# Quantum back-action in the Kalman limit for tracking Brownian motion

The steady-state Kalman limit for a thermally driven mode assumes that the readout exerts no fluctuating force on the mode. We locate this assumption in the derivation, drop it for a drum read by a microwave cavity, and compute the change in the estimation variance.

## The limit and where the assumption enters

A mode of effective mass $m$, angular frequency $\omega_0$, stiffness $k=m\omega_0^2$ and energy damping rate $\Gamma=\omega_0/Q$ obeys

$$m\ddot x+m\Gamma\dot x+kx=F(t).$$

The readout delivers $x+\xi$. The force $F$ and the readout noise $\xi$ are uncorrelated Gaussian noises of zero mean, with densities $S_F$ and $S_n$ that are flat over the band used around $\omega_0$. Spectral densities are symmetrised, one-sided and per hertz, so white noise of density $S$ has the correlation function $(S/2)\,\delta(t-t')$.

Define quadratures by $x=X\cos\omega_0t+Y\sin\omega_0t$ and $\dot x=\omega_0(-X\sin\omega_0t+Y\cos\omega_0t)$. For $Q\gg1$, averaging over a period gives

$$\dot X=-\frac{\Gamma}{2}X+f,\qquad \langle f(t)f(t')\rangle=D\,\delta(t-t'),\qquad D=\frac{S_F}{4m^2\omega_0^2},\tag{1}$$

where $f=-F\sin(\omega_0t)/(m\omega_0)$. Multiplying the record by $2\cos\omega_0t$ and averaging likewise gives $z=X+\zeta$, with $\langle\zeta(t)\zeta(t')\rangle=S_n\,\delta(t-t')$. The quadrature $Y$ obeys equations of the same form with independent noises.

By the Kalman–Bucy theorem for linear systems with white Gaussian noise, the causal estimate of least mean-square error has the steady-state form $\dot{\hat X}=-\Gamma\hat X/2+K(z-\hat X)$. The error $X-\hat X$ relaxes at the rate $\lambda=\Gamma/2+K$, and the period average requires $\lambda\ll\omega_0$. The error is driven by $f-K\zeta$, so its variance at gain $K$ is

$$\mathcal V(K)=\frac{D+K^2S_n}{2\lambda}=\frac{D+K^2S_n}{2(K+\Gamma/2)}.\tag{2}$$

The minimum $V$ lies at $K=V/S_n$ and satisfies

$$V^2+\Gamma S_nV=DS_n.\tag{3}$$

The assumption enters in the choice of $D$. If the whole force comes from a bath at temperature $T$, with $k_BT\gg\hbar\omega_0$, the fluctuation–dissipation theorem gives $S_F=4m\Gamma k_BT$. Then $D=\Gamma s^2$ with $s^2=k_BT/k$, and the positive root of (3) is

$$V_0=\frac{\Gamma S_n}{2}(\beta-1),\qquad \beta=\sqrt{1+\frac{4s^2}{\Gamma S_n}}.\tag{4}$$

With $D$ independent of $S_n$, this variance goes to zero as $S_n\to0$. The quadratures, however, have the commutator $[X,Y]=2ix_{\rm zp}^2$, where $x_{\rm zp}^2=\hbar/(2m\omega_0)$. The uncertainty relation therefore requires $V\ge x_{\rm zp}^2$ when both have the variance $V$, and (4) violates it at small enough $S_n$.

## The force exerted by the cavity

Let the drum form one plate of the capacitor of a single-port cavity with energy decay rate $\kappa$. The cavity Hamiltonian is $\hbar(\omega_c-gx)a^\dagger a$, where $g$ is the frequency pull per unit displacement, so the force on the drum is $\hbar g\,a^\dagger a$. We measure $x$ from the equilibrium under the mean force and drive the cavity at its resulting resonance $\omega_c$, with mean photon number $n_c$.

In the frame of the drive write $a=\sqrt{n_c}+(u+iv)/\sqrt2$. For $n_c\gg1$ and $gx_{\rm rms}\ll\kappa$, the linearised input–output equations are

$$\dot u=-\frac{\kappa}{2}u+\sqrt\kappa\,u_{\rm in},\qquad \dot v=-\frac{\kappa}{2}v+\sqrt\kappa\,v_{\rm in}+\sqrt{2n_c}\,gx,$$

$$v_{\rm out}=\sqrt\kappa\,v-v_{\rm in},\qquad F_{\rm ba}=\hbar g\sqrt{2n_c}\,u.$$

We take the input fluctuations to be those of the vacuum: $u_{\rm in}$ and $v_{\rm in}$ each have density 1 and have no symmetrised correlation. Since $u$ does not depend on $x$, the back-action force $F_{\rm ba}$ changes neither $\omega_0$ nor $\Gamma$.

For time dependence $e^{-i\omega t}$ and with $\chi=(\kappa/2-i\omega)^{-1}$,

$$u=\sqrt\kappa\,\chi\,u_{\rm in},\qquad v_{\rm out}=(\kappa\chi-1)v_{\rm in}+\sqrt{2\kappa n_c}\,g\chi\,x.$$

Because $|\kappa\chi-1|=1$, the output noise has density 1. A detector of efficiency $\eta\le1$ records $\sqrt\eta\,v_{\rm out}$ plus independent noise of density $1-\eta$. For $\lambda\ll\kappa$ we may evaluate $\chi$ at $\omega_0$ and absorb its phase in the demodulation reference. Referring the recorded noise to displacement then gives

$$S_n=\frac{\kappa^2+4\omega_0^2}{8\eta\kappa g^2n_c},\qquad S_F^{\rm ba}=\frac{8\hbar^2g^2\kappa n_c}{\kappa^2+4\omega_0^2},\qquad S_nS_F^{\rm ba}=\frac{\hbar^2}{\eta}.\tag{5}$$

Lowering $S_n$ by adding photons thus raises the force noise in inverse proportion. The ratio of back-action to thermal force noise is

$$r=\frac{S_F^{\rm ba}}{4m\Gamma k_BT}=\frac{n_c}{n_*},\qquad n_*=\frac{m\Gamma k_BT\,(\kappa^2+4\omega_0^2)}{2\hbar^2g^2\kappa}.\tag{6}$$

## The first correction

For a linear quantum system in a Gaussian state under homodyne detection, the conditional symmetrised variances obey the Kalman–Bucy equations. The back-action comes from $u_{\rm in}$, while the readout noise comes from $v_{\rm in}$ and the detector, so the two are uncorrelated. Equations (1) to (3) therefore hold with

$$D=\Gamma s^2(1+r)=\Gamma s^2+\frac{x_{\rm zp}^4}{\eta S_n}.$$

Equation (3) and its positive root become

$$V^2+\Gamma S_nV=\Gamma S_ns^2+\frac{x_{\rm zp}^4}{\eta},\tag{7}$$

$$V=\sqrt{\frac{\Gamma^2S_n^2}{4}+\Gamma S_ns^2+\frac{x_{\rm zp}^4}{\eta}}-\frac{\Gamma S_n}{2}.\tag{8}$$

Put $V=V_0+\Delta$ in (7) and subtract the equation for $V_0$. Since $V_0+\Gamma S_n/2=\beta\Gamma S_n/2$,

$$\Delta^2+\beta\Gamma S_n\Delta=\frac{x_{\rm zp}^4}{\eta}.\tag{9}$$

Dropping $\Delta^2$ gives the first correction $V_1$. With $x_{\rm zp}^4/\eta=r\Gamma S_ns^2=rV_0(V_0+\Gamma S_n)$, it reads

$$\boxed{V_1=\frac{x_{\rm zp}^4}{\eta\beta\Gamma S_n},\qquad \frac{V_1}{V_0}=\frac r2\left(1+\frac1\beta\right).}\tag{10}$$

As $\beta>1$, the relative correction lies between $r/2$ and $r$. The small parameter behind (4) is therefore $r$, which by (6) is independent of the detector efficiency.

Solving (9) in full bounds the error of the first-order result:

$$\frac{V_1}{\Delta}=\frac{1+\sqrt{1+r(1-\beta^{-2})}}{2},\qquad 1<\frac{V_1}{\Delta}<1+\frac r4.\tag{11}$$

The correction $V_1$ also has a meaning at large $r$. A filter designed without back-action uses the gain $K_0=V_0/S_n$. Inserting this gain and the full $D$ in (2) gives

$$\mathcal V(K_0)=V_0+\frac{r\Gamma s^2}{2(K_0+\Gamma/2)}=V_0+V_1.$$

Thus $V_0+V_1$ is the error variance that this filter attains at any $r$, and retuning the gain recovers the amount $V_1-\Delta$.

## The floor at strong readout

As $S_n\to0$, equation (8) tends to

$$V_\infty=\frac{x_{\rm zp}^2}{\sqrt\eta},$$

which respects the uncertainty relation. Equation (7) can be written $V^2-V_\infty^2=\Gamma S_n(s^2-V)$. For $s^2>V_\infty$, the two sides have the same sign only if $V_\infty<V<s^2$. Differentiation then gives

$$\frac{dV}{dS_n}=\frac{\Gamma(s^2-V)}{2(V+\Gamma S_n/2)}>0.$$

While $\lambda\ll\omega_0,\kappa$ holds, adding photons therefore lowers $V$ towards $V_\infty$, even though it raises the unconditional variance $s^2(1+r)$.

## Size of the correction for a model drum

We represent an aluminium drum and its cavity by the following assumed parameters, so the results are those of this model.

| Quantity | Assumed value |
|---|---|
| Effective mass $m$ | 5 × 10⁻¹⁴ kg |
| Mode frequency $\omega_0/2\pi$ | 10 MHz |
| Quality factor $Q$ | 5 × 10⁵ |
| Cavity linewidth $\kappa/2\pi$ | 5 MHz |
| Frequency pull $g/2\pi$ | 30 MHz/nm |
| Detection efficiency $\eta$ | 0.25 |

At a bath temperature of 20 mK, $k_BT/\hbar\omega_0$ is 41.7. The zero-point amplitude $x_{\rm zp}$ is 4.10 × 10⁻¹⁵ m, the thermal variance $s^2$ is 83.3 $x_{\rm zp}^2$, and the floor $V_\infty$ is 2 $x_{\rm zp}^2$. By (6), back-action equals the thermal force noise at $n_*$ = 1.17 × 10⁶ photons. Equations (4), (8) and (10) give:

| $n_c$ | $r$ | $V_0/x_{\rm zp}^2$ | $V/x_{\rm zp}^2$ | $V_1/V_0$ (%) | $\Delta/V_0$ (%) |
|---|---|---|---|---|---|
| 10⁴ | 0.00853 | 19.0 | 19.1 | 0.481 | 0.480 |
| 10⁵ | 0.0853 | 6.57 | 6.86 | 4.44 | 4.35 |
| 10⁶ | 0.853 | 2.14 | 2.92 | 43.2 | 36.6 |
| 10⁷ | 8.53 | 0.682 | 2.11 | 428 | 210 |

Both $\lambda$ and $x_{\rm rms}=s\sqrt{1+r}$ grow with $n_c$, so the last row is the most demanding test of the premises. There $\lambda/\omega_0$ is 7.5 × 10⁻⁴, $\lambda/\kappa$ is 0.0015 and $gx_{\rm rms}/\kappa$ is 6.9 × 10⁻⁴, all much smaller than 1.

At 10⁵ photons, where $S_n$ is 7.52 × 10⁻³² m²/Hz, the first correction raises the least variance by 4.44%, against 4.35% from the full root. At 10⁶ photons the increase is 36.6%, and the first-order term overestimates it by the factor 1.18.

Setting $V_0=x_{\rm zp}^2$ in (4) shows that the uncorrected limit falls below the uncertainty bound for $r>(1-x_{\rm zp}^2/s^2)/\eta$, which here means more than 4.63 × 10⁶ photons. The last row lies in this range: (4) gives 0.682 $x_{\rm zp}^2$, whereas the least causal variance is 2.11 $x_{\rm zp}^2$, which is 5.6% above the floor set by the detection efficiency.

The plot below shows $V_0$, $V$ and $V_0+V_1$ against $n_c$ for the model drum at 20 mK and $\eta$ = 0.25. The three curves nearly coincide for $n_c\ll n_*$ and separate as $n_c$ approaches $n_*$: $V_0$ goes on falling and crosses the uncertainty bound at 4.63 × 10⁶ photons, while $V$ levels off towards $V_\infty$ = 2.0 $x_{\rm zp}^2$. The variance $V_0+V_1$ of the filter designed without back-action passes through a minimum and then rises, so at strong readout added photons help only if the gain allows for the back-action.

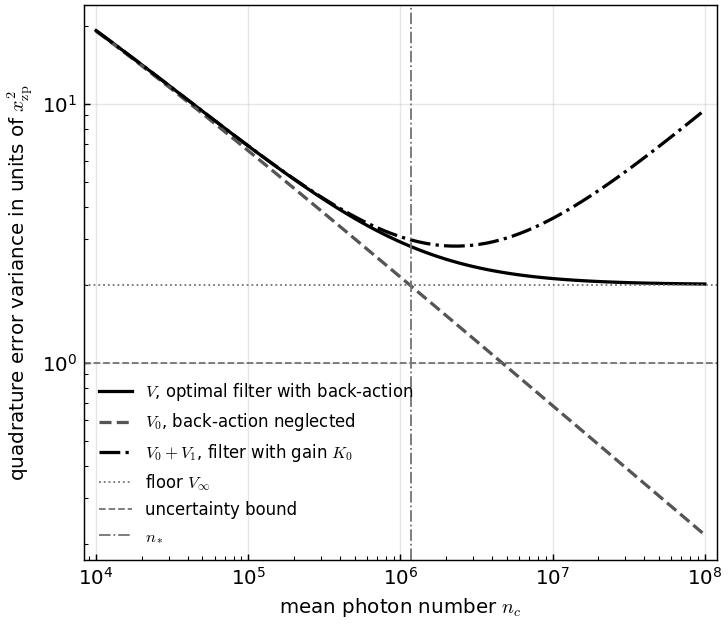

